\section*{Moment matching on an RC word line: limits and scaling}

\subsection*{Statement}

An RC tree has $n$ nodes, constant positive capacitances $C_k$ to ground and constant positive branch resistances. It starts uncharged and is driven at its root by an ideal voltage source. Let $R_{ki}$ be the resistance shared by the paths from the source to nodes $k$ and $i$. With $s$ the Laplace variable, define moments by $H_i(s)=V_i/V_{\rm in}=\sum_p m_p(i)s^p$. Then
\begin{equation}\label{rec}
m_0(i)=1,\qquad m_p(i)=-\sum_k R_{ki}C_k\,m_{p-1}(k),
\end{equation}
and each order costs $O(n)$ operations. At a chosen node, $m_0,\dots,m_{2q-1}$ fix the Pad\'e model $\hat H=P/Q$, with $Q=1+\sum_{j=1}^qB_js^j$ and $\deg P<q$, through the Hankel system
\begin{equation}\label{hankel}
\sum_{l=0}^{q-1}m_{k+l}\,B_{q-l}=-m_{k+q},\qquad k=0,\dots,q-1,
\end{equation}
provided its matrix is nonsingular.

The word line consists of $n$ cells, each a series resistance $r$ followed by a load $c$, fed through a linear driver resistance $R_d\ge0$. Since $rc$ is a time, the far-end transfer function $H$ depends on $n$ and two dimensionless groups, $z$ and $\eta$:
\begin{equation}
\tau=n^2rc,\qquad z=s\tau,\qquad \eta=\frac{R_d}{nr}+\frac1{2n}.
\end{equation}
Explicitly,
\begin{equation}\label{d}
\frac1H=1+\sum_{j=1}^n d_jz^j,\qquad
d_j=\frac{1+2j\eta}{(2j)!}\prod_{l=1}^{j-1}\Bigl(1-\frac{l^2}{n^2}\Bigr).
\end{equation}
The one-pole model is $1/(1+d_1z)$, with Elmore time $t_E=\tau d_1$. For $n\ge2$ the two-pole model is stable and reads
\begin{equation}\label{two}
\begin{gathered}
\hat H=\frac{1+az}{1+b_1z+b_2z^2}=\frac{1+az}{(1+T_1z)(1+T_2z)},\\
a=-\frac{d_3}{d_2},\qquad b_1=d_1+a,\qquad b_2=d_2+ad_1,\\
T_{1,2}=\tfrac12\Bigl(b_1\pm\sqrt{b_1^2-4b_2}\Bigr).
\end{gathered}
\end{equation}

\subsection*{Proof}

The current $sC_kV_k$ lowers $V_i$ by $R_{ki}sC_kV_k$, so $H_i=1-s\sum_kR_{ki}C_kH_k$. Equating powers gives \eqref{rec}. A sweep from the leaves accumulates $J_i=C_im_{p-1}(i)+\sum_{\text{children }k}J_k$. A sweep from the source, where $m_p=0$ for $p\ge1$, sets $m_p(i)=m_p(\text{parent})-r_iJ_i$, with $r_i$ the resistance joining $i$ to its parent. Each sweep visits each branch once, hence the cost. In $QH-P=O(s^{2q})$, the powers $s^q,\dots,s^{2q-1}$ give \eqref{hankel} and the lower powers give $P$.

On the line, with node $0$ the driver output, Kirchhoff's laws give
\begin{equation}\label{line}
\begin{gathered}
V_{k-1}-2V_k+V_{k+1}=\frac{z}{n^2}V_k,\qquad V_{n+1}=V_n,\\
V_{\rm in}=V_0+\frac{R_d}{r}(V_0-V_1).
\end{gathered}
\end{equation}
By Pascal's rule $V_{n-l}/V_n=\sum_j\binom{l+j}{2j}(z/n^2)^j$; inserting this into $V_{\rm in}$ yields \eqref{d}. Matching $(1+az)/H$ to a quadratic through $z^3$ gives \eqref{two}. From \eqref{d}, $0\le-a\le\frac1{20}<d_1$ and $d_1d_3\le\frac25d_2^2$, so $b_1,b_2>0$. Also
\begin{equation}
b_1^2-4b_2=(d_1-a)^2-4d_2\ge\eta^2+\frac\eta3+\frac1{12}>0,
\end{equation}
so $T_1>T_2>0$, which proves stability.

\subsection*{Number of cells}

At fixed $r$, $c$ and $R_d$, the Elmore time crosses from linear to quadratic growth at $n=n_\times$, where $\eta=\frac12$. Indeed $d_1=\frac12+\eta$ gives
\begin{equation}
t_E=\tfrac12rc\,n(n+n_\times),\qquad n_\times=1+\frac{2R_d}{r}.
\end{equation}
The relative correction is $n/n_\times$ to the linear law and $n_\times/n$ to the quadratic law.

The $q=2$ Hankel determinant is $m_0m_2-m_1^2=-\tau^2d_2$, which vanishes for $n=1$. For $n=2$, $d_3=0$ and $\hat H=H$. For large $n$ at fixed $j$, the product in \eqref{d} is
\begin{equation}
1-\frac{j(j-1)(2j-1)}{6n^2}+O(n^{-4}).
\end{equation}
To first order in $1/n$, discreteness therefore acts as an extra driver resistance $r/2$, already contained in $\eta$.

\subsection*{Driver resistance}

Let $\tau T_L$ be the slowest time constant of the full line. For $n\to\infty$ at fixed $\eta$, a strong driver ($\eta\ll1$) gives
\begin{equation}\label{small}
\begin{aligned}
T_L&=\frac4{\pi^2}(1+2\eta)+O(\eta^2),\\
T_1&=\frac{14+\sqrt{106}}{60}(1+2\eta)+O(\eta^2),
\end{aligned}
\end{equation}
with prefactors 0.4053 and 0.4049. For a weak driver ($\eta\gg1$), both have the expansion
\begin{equation}\label{large}
T_L,\;T_1=\eta+\frac13+\frac1{45\eta}+O(\eta^{-2}).
\end{equation}
The one-pole ratio $d_1/T_L$ thus tends to $\pi^2/8$ for small $\eta$ and behaves as $1+1/(6\eta)$ for large $\eta$.

The plot below shows $d_1/T_L$ and $T_1/T_L$ against $\eta$ for $n\to\infty$. With a strong driver the one-pole model overestimates the slowest time constant by 23%, and this error falls toward zero as $\eta$ grows past the crossover at $\eta=\frac12$. The two-pole ratio stays close to 1 throughout, falling short by only 0.09% as $\eta\to0$.

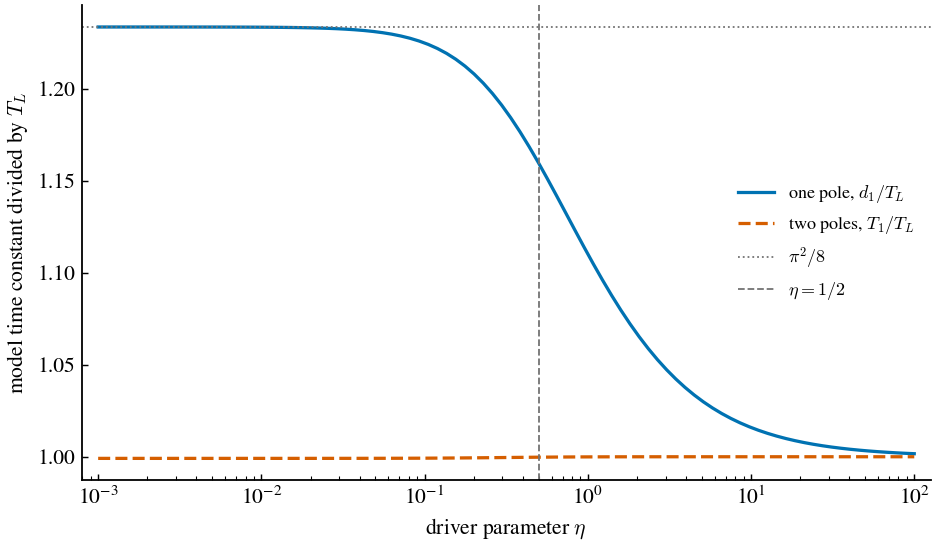

To prove these, insert $V_k\propto\cos[(n+\frac12-k)\beta/n]$ into \eqref{line} with $V_{\rm in}=0$:
\begin{equation}\label{poles}
z=-4n^2\sin^2\frac{\beta}{2n},\qquad \cot\beta=2n\eta\tan\frac{\beta}{2n}.
\end{equation}
One root in each interval $(l\pi,l\pi+\pi/2)$, $l=0,\dots,n-1$, accounts for all $n$ poles; the first gives $T_L=-1/z$. As $n\to\infty$, $\cot\beta=\eta\beta$ and $T_L=\beta^{-2}$.

For small $\eta$, $\beta=\pi/[2(1+\eta)]+O(\eta^3)$, while to first order $b_1=\frac7{15}(1+2\eta)$ and $b_2=\frac1{40}(1+4\eta)$. These give \eqref{small}. For large $\eta$, expanding the cotangent gives $\eta=\beta^{-2}-\frac13-\beta^2/45+O(\beta^4)$, while
\begin{equation}
b_1=\eta+\frac9{20}+\frac1{240\eta}+O(\eta^{-2}),\qquad
b_2=\frac{7\eta}{60}+\frac1{48}+O(\eta^{-1}).
\end{equation}
Hence $T_2=\frac7{60}-\frac{13}{720\eta}+O(\eta^{-2})$, and $T_1=b_1-T_2$ completes \eqref{large}.

\subsection*{Early and late times}

With $u=t/\tau$, partial fractions give the model's unit-step response
\begin{equation}\label{step}
\hat y=1-A_1e^{-u/T_1}-A_2e^{-u/T_2},\qquad
A_1=\frac{T_1-a}{T_1-T_2},\qquad A_2=1-A_1.
\end{equation}
At early times
\begin{equation}
\hat y=\frac{a}{b_2}u+\frac{b_2-ab_1}{2b_2^2}u^2+O(u^3),
\end{equation}
whereas \eqref{d} at large $z$ makes the line start as $u^n/(n!\,d_n)>0$. For $n\ge3$, $a<0$, so the model has a spurious undershoot. Setting $d\hat y/du=0$ locates the turn from fall to rise:
\begin{equation}
u_*=\frac{T_1T_2}{T_1-T_2}\ln\frac{T_1(T_2-a)}{T_2(T_1-a)}.
\end{equation}
At late times the slow exponential dominates. Solving $\hat y=\frac12$ to first order in the fast one gives
\begin{equation}\label{half}
u_{50}\simeq u_0+2T_1A_2e^{-u_0/T_2},\qquad u_0=T_1\ln 2A_1.
\end{equation}

\subsection*{Numbers}

Assume a model word line with $r$ = 10 $\Omega$, $c$ = 0.2 fF and $R_d$ = 1000 $\Omega$, so that $n_\times$ = 201. In the table, times are in ps, $T_L$ comes from \eqref{poles}, $t_E\ln2$ is the one-pole half-swing delay, and $t_{50}=\tau u_{50}$ solves $\hat y=\frac12$ in \eqref{step} numerically.

\begin{center}
\begin{tabular}{rrrrrrr}
\hline
$n$ & $\eta$ & $t_E$ & $\tau T_1$ & $\tau T_L$ & $t_E\ln2$ & $t_{50}$\\
\hline
32 & 3.14 & 7.456 & 7.128 & 7.128 & 5.168 & 5.272\\
128 & 0.785 & 42.11 & 37.34 & 37.35 & 29.19 & 30.77\\
512 & 0.196 & 365.1 & 301.8 & 302.0 & 253.0 & 274.7\\
2048 & 0.0491 & 4606 & 3738 & 3741 & 3193 & 3491\\
\hline
\end{tabular}
\end{center}

In every row, four moments reproduce $T_L$ to better than one part in a thousand. For $n$ = 512, the undershoot reaches 1.3\% of the swing at 16.7 ps. The leading term of \eqref{half} gives 275.0 ps for that line, and the fast exponential shortens it by 0.21 ps.